SOLUTION KEY: JUNCTION TEMPERATURE OF A LIDDED SERVER PROCESSOR FROM ITS LID TEMPERATURE

QUESTION

A model server processor dissipates P = 250 W in the steady state under a large heat sink. The top of its lid is at T_top = 65 °C. Find the junction temperature T_J, and state how ψ_JT is related to θ_JC.

Premises of the model

All the power is released at the junction. It leaves along two paths that end at the same ambient temperature T_A, which was not recorded:

  top path:    junction → lid top → ambient, resistances R_JC and R_CA
  board path:  junction → board → ambient, resistances R_JB and R_BA

The resistances are positive and independent of temperature. Attaching the heat sink changes R_CA and leaves the other three as they were. The interface layer between lid and sink is counted in R_CA.

Assumed resistances

  R_JC = 0.10 K/W
  R_JB = 2 K/W
  R_BA = 6 K/W
  R_CA = R_still = 15 K/W for the bare lid in still air
  R_CA = R_sink = 0.12 K/W with the heat sink attached

Definitions

  ψ_JT = (T_J − T_top)/P, where P is the total power.
  θ_JC = (T_J − T_top)/P when all the power is made to leave through the lid top.

Abbreviations: R_B = R_JB + R_BA = 8 K/W for the whole board path, q_T for the heat flow through the lid top, q_B for the flow into the board, and φ = q_T/P.

WRONG ATTEMPT (the answer reached here is false)

W1. For the bare package in still air, the share of the heat that leaves through the lid is

  φ_still = R_B/(R_JC + R_still + R_B) = 0.346.

W2. The characterization parameter of the package is therefore

  ψ_still = R_JC φ_still = 0.0346 K/W.

W3. With the heat sink attached, the junction temperature is

  T_J = T_top + ψ_still P = 65 °C + 8.66 K = 73.7 °C.

Wrong answer: T_J = 73.7 °C.

THE SYMPTOM

The answer can be tested by working out the ambient temperature along each path. Both paths end at the same air, so the two results must agree.

The claimed temperature difference across R_JC drives a lid flow of

  q_T = (T_J − T_top)/R_JC = 86.6 W.

The remainder must enter the board:

  q_B = P − q_T = 163 W.

Following the top path from the lid to the air gives

  T_A = T_top − R_sink q_T = 54.6 °C.

Following the board path from the junction to the air gives

  T_A = T_J − R_B q_B = −1234 °C.

The two values disagree, and the second lies below absolute zero, which is −273.15 °C. No ambient temperature is compatible with the claimed T_J.

THE FAULTY LINE

The faulty line is W3. Lines W1 and W2 are correct for the bare lid in still air. W3 carries ψ_still over to a package whose R_CA has changed from R_still to R_sink. Since ψ_JT divides by the total power, it contains the share φ, and φ depends on R_CA. The value from W2 therefore belongs to the still-air state and has to be replaced when the sink is attached.

MENDED DERIVATION

Step 1. Heat balance at the junction:

  q_T + q_B = P.

Step 2. Both paths span the same temperature difference T_J − T_A:

  (R_JC + R_CA) q_T = R_B q_B.

Step 3. Put q_B = P − q_T into step 2 and collect the terms in q_T:

  (R_JC + R_CA + R_B) q_T = R_B P,

  φ = q_T/P = R_B/(R_JC + R_CA + R_B).

Step 4. The flow through R_JC is q_T, so T_J − T_top = R_JC q_T. Division by P gives

  ψ_JT = R_JC φ = R_JC (R_JB + R_BA)/(R_JC + R_CA + R_JB + R_BA).

Step 5. When all the power is made to leave through the lid top, q_T = P and T_J − T_top = R_JC P. Hence θ_JC = R_JC in this model, and

  ψ_JT = φ θ_JC.

The characterization parameter is the resistance multiplied by the share of the heat that crosses it.

Step 6. The shortfall of ψ_JT from θ_JC is

  θ_JC − ψ_JT = R_JC (R_JC + R_CA)/(R_JC + R_CA + R_B).

This is positive for finite positive resistances, so ψ_JT < θ_JC. The ratio ψ_JT/θ_JC equals φ, so ψ_JT approaches θ_JC exactly when the share leaving through the top approaches 1. With R_JC and R_CA fixed, this happens as R_B → ∞. A better heat sink alone does not reach the limit: for R_CA → 0 at finite R_B,

  ψ_JT → R_JC R_B/(R_JC + R_B) < R_JC.

Step 7. The effect of the sink follows from the derivative at fixed R_JC and R_B:

  dψ_JT/dR_CA = −R_JC R_B/(R_JC + R_CA + R_B)².

It is negative, so lowering R_CA raises ψ_JT. A still-air value used under a heat sink with R_sink < R_still therefore gives too low a T_J for a given lid temperature and power.

ψ_JT is plotted against R_CA, with R_JC = 0.10 K/W and R_B = 8 K/W held fixed. The curve lies just below θ_JC at R_sink and has fallen well below it at R_still.

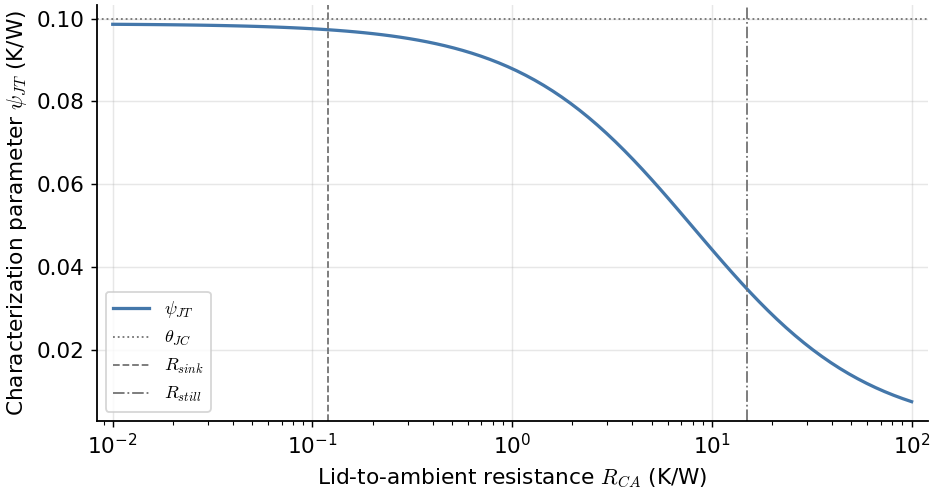

Step 8. With the heat sink attached,

  φ_sink = R_B/(R_JC + R_sink + R_B) = 0.973,

  ψ_sink = R_JC φ_sink = 0.0973 K/W,

  T_J = T_top + ψ_sink P = 65 °C + 24.3 K = 89.3 °C.

Correct answer: T_J = 89.3 °C.

Step 9. Repeat the test that exposed the wrong answer. The lid now carries 243 W and the board 6.69 W.

  Top path:    T_A = T_top − R_sink q_T = 35.8 °C
  Board path:  T_A = T_J − R_B q_B = 35.8 °C

The two paths lead to the same ambient temperature.

SIZE OF THE ERROR

Subtract the wrong junction temperature from the correct one. T_top cancels, and

  ΔT = (ψ_sink − ψ_still) P

     = P R_JC R_B (R_still − R_sink)/[(R_JC + R_sink + R_B)(R_JC + R_still + R_B)]

     = 15.7 K.

The wrong attempt places the junction 15.7 K too low. As a fraction of the correct rise from lid to junction, the error is

  1 − ψ_still/ψ_sink = (R_still − R_sink)/(R_JC + R_still + R_B) = 64.4 %.

This fraction does not contain P, so it is the same at every power for these resistances.

The inequality ψ_JT < θ_JC also supplies an upper bound that needs no knowledge of the heat split:

  T_J < T_top + θ_JC P = 90.0 °C.

For the model processor, the bound lies 0.669 K above the correct junction temperature, whereas the still-air parameter misses it by 15.7 K on the low side.